How thick can a silicon film grow before oxygen riding on its surface ruins the epitaxy?

I'm modelling silicon growth at 550 °C with residual water at a partial pressure of 10⁻⁵ Pa and a growth rate R = 0.1 nm/s. The starting surface is free of oxygen. I assume that a fraction s = 0.01 of the water molecules striking the surface leave one oxygen atom each, and that these atoms don't desorb. I also assume that epitaxy breaks down as soon as the oxygen coverage reaches N_c = 3 × 10¹³ cm⁻².

If all the oxygen stayed on the surface, breakdown would come at a thickness N_c R/J, where J is the number of oxygen atoms gained per area and time. That gives 13.9 nm. But the growing film buries some of the oxygen, with an assumed incorporation length d = 20 nm. How does burial change the breakdown thickness, and is there a water pressure at which breakdown never comes?

ANSWER

Burial delays breakdown, and it can prevent it. The breakdown thickness is

    h_b = −d ln(1 − N_c R/(J d))    if J d/R > N_c,

and if J d/R ≤ N_c the coverage never reaches N_c. Your model gives h_b = 23.6 nm. With everything else fixed, breakdown never comes at water pressures up to and including 6.93 × 10⁻⁶ Pa.

Here are two ways to get there, one by counting atoms in bulk and one by following single atoms.

Notation:

• h is the thickness grown so far, so R = dh/dt.
• N_s(h) is the number of oxygen atoms per area on the surface, with N_s(0) = 0.
• J is the arrival rate after any desorption but before burial. Burial is counted separately.
• J, R and d are constant, and ln is the natural logarithm.

ROUTE 1: BALANCE OF THE SURFACE POPULATION

Let n be the oxygen concentration left in the solid just behind the surface. The incorporation length is defined by

    n = N_s/d.

In a time dt the surface gains J dt atoms per area. The film grows by R dt and takes n R dt atoms per area with it. Hence

    dN_s/dt = J − R N_s/d.

Dividing by R = dh/dt turns time into thickness:

    dN_s/dh = J/R − N_s/d = (N_∞ − N_s)/d,    with N_∞ = J d/R.

The coverage starts at zero, below N_∞, and rises as long as it is below N_∞. In that range the variables separate. The thickness needed to reach a coverage N is

    h = d ∫ dN′/(N_∞ − N′), from N′ = 0 to N′ = N,
      = −d ln(1 − N/N_∞).

This thickness grows without bound as N approaches N_∞, so N_∞ is a ceiling that no finite film reaches. Solving for the coverage gives

    N_s(h) = (J d/R) (1 − exp(−h/d)).

If N_c lies below the ceiling, putting N = N_c in the expression for h gives

    h_b = −d ln(1 − N_c R/(J d)).

If N_c equals the ceiling or lies above it, there is no breakdown at any finite thickness.

ROUTE 2: HOW FAR DOES ONE ATOM RIDE?

Now follow a single oxygen atom. Let S(u) be the probability that it is still on the surface after the film has grown by u since its arrival. Then S(0) = 1, and S can't increase, because burial is final.

Suppose the atom has no memory: its chance of surviving a further thickness v doesn't depend on how far it has already ridden. Then

    S(u + v) = S(u) S(v).

Pick any fixed length ℓ and write σ = S(ℓ). If σ were 0, the product rule would make S zero for every u > 0, and the mean ride would be zero. If σ were 1, the atom would never be buried. A finite, non-zero mean ride therefore requires 0 < σ < 1.

Applying the product rule repeatedly gives S(kℓ/m) = σ^(k/m) for all positive integers k and m. Since S never increases, its values between these points are fixed too:

    S(u) = σ^(u/ℓ) = exp(−u/λ),    with λ = −ℓ/ln σ.

The mean ride is ∫ S(u) du from 0 to ∞, which equals λ.

This λ is the d of Route 1. Of the N_s atoms per area on the surface, the next thickness δ buries N_s (1 − exp(−δ/λ)). Dividing by δ and letting δ → 0 gives a buried concentration N_s/λ, so λ = d.

Next, add up the survivors. While the film grows from h′ to h′ + dh′, (J/R) dh′ atoms arrive per area. At thickness h, a fraction S(h − h′) of them is still on the surface. With u = h − h′,

    N_s(h) = (J/R) ∫ S(u) du, from u = 0 to u = h,
           = (J d/R) (1 − exp(−h/d)).

The bracket has a direct meaning: it is the probability F(h) that an atom rides no farther than h. Breakdown therefore requires

    F(h_b) = N_c R/(J d).

For finite h, F is less than 1. If the right-hand side is 1 or more, there is no solution. Otherwise F, which rises steadily from 0 towards 1, meets it once, and

    1 − exp(−h_b/d) = N_c R/(J d)
    h_b = −d ln(1 − N_c R/(J d)).

YOUR NUMBERS

Take the water vapour as an ideal gas at the growth temperature, T = (550 + 273.15) K = 823.15 K, with molecular mass m = 18.015 amu. Kinetic theory gives the arrival rate

    J = s p/√(2π m k_B T) = 2.16 × 10¹¹ cm⁻² s⁻¹.

The coverage ceiling is J d/R = 4.33 × 10¹³ cm⁻². This exceeds N_c, with N_c R/(J d) = 0.693, so breakdown does occur, at

    h_b = 23.6 nm.

An atom balance at that thickness, per cm²:

    arrived:           5.11 × 10¹³
    on the surface:    3 × 10¹³
    buried:            2.11 × 10¹³

Your estimate without burial omits the last line, which is why it comes out too small.

At fixed s, T, R and d, J is proportional to p. The ceiling drops to N_c at

    p_c = N_c R √(2π m k_B T)/(s d) = 6.93 × 10⁻⁶ Pa.

At half your present pressure, for example, the ceiling is 2.16 × 10¹³ cm⁻², which is below N_c, and the film never breaks down. At twice your present pressure, h_b falls to 8.51 nm.

Film thickness h runs along the horizontal axis of the plot, and the curves give the coverage N_s at half, once and twice your present water pressure, with the temperature at 550 °C, R = 0.1 nm/s, s = 0.01 and d = 20 nm held fixed. At your present pressure, burial bends the curve away from the straight no-burial line and moves the crossing with N_c from 13.9 nm to 23.6 nm. At half that pressure the curve levels off below N_c.

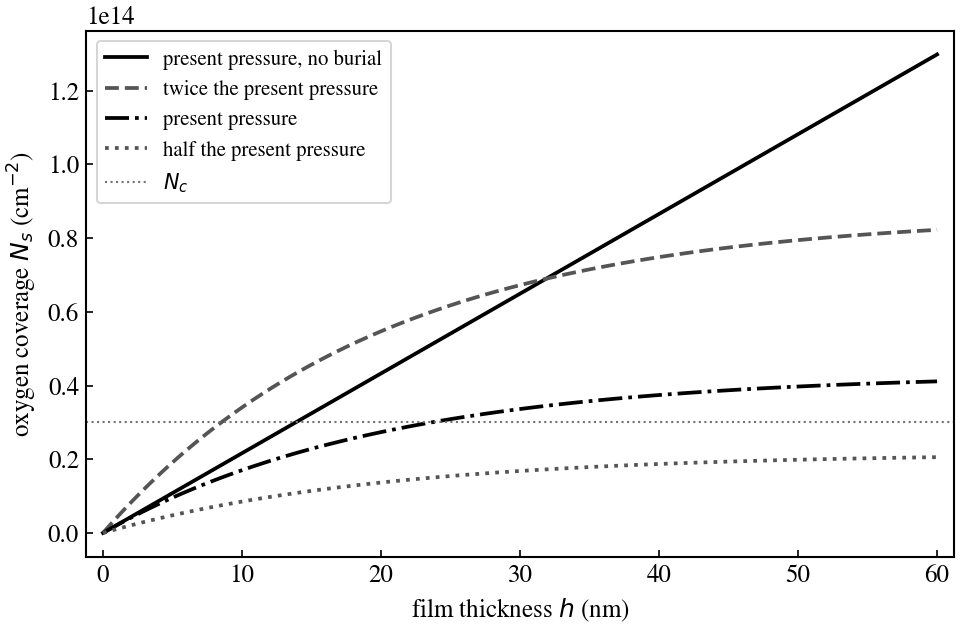

Faster growth also helps if J and d stay the same. Breakdown is avoided for R ≥ J d/N_c = 0.144 nm/s.

All these thicknesses and limits belong to the model, since s, d and N_c are assumed.

WHAT EACH ROUTE ASSUMES

Both routes take a clean starting surface, constant J, R and d, and a sharp breakdown criterion N_s = N_c. Constant J means that the net arrival rate doesn't change as oxygen builds up.

Route 1 assumes that the buried concentration is proportional to the coverage. It needs no history of individual atoms: a buried atom may swap places with a surface atom, because that leaves both counts unchanged. If burial follows another law, n = f(N_s), the same balance gives

    h_b = ∫ dN/(J/R − f(N)), from N = 0 to N = N_c,

provided the denominator stays positive over the whole range, including N_c.

Route 2 assumes that burial is final, that an atom's chance of burial doesn't depend on the coverage, and that the atom has no memory of its ride. N_s is then the mean coverage over a large area. The sum over arrivals, N_s = (J/R) ∫ S(u) du, doesn't use the no-memory assumption. For another survival law with a finite mean ride L, the coverage tends to J L/R. Breakdown then occurs if J L/R > N_c and doesn't occur if J L/R < N_c. The logarithm in h_b comes from the exponential S.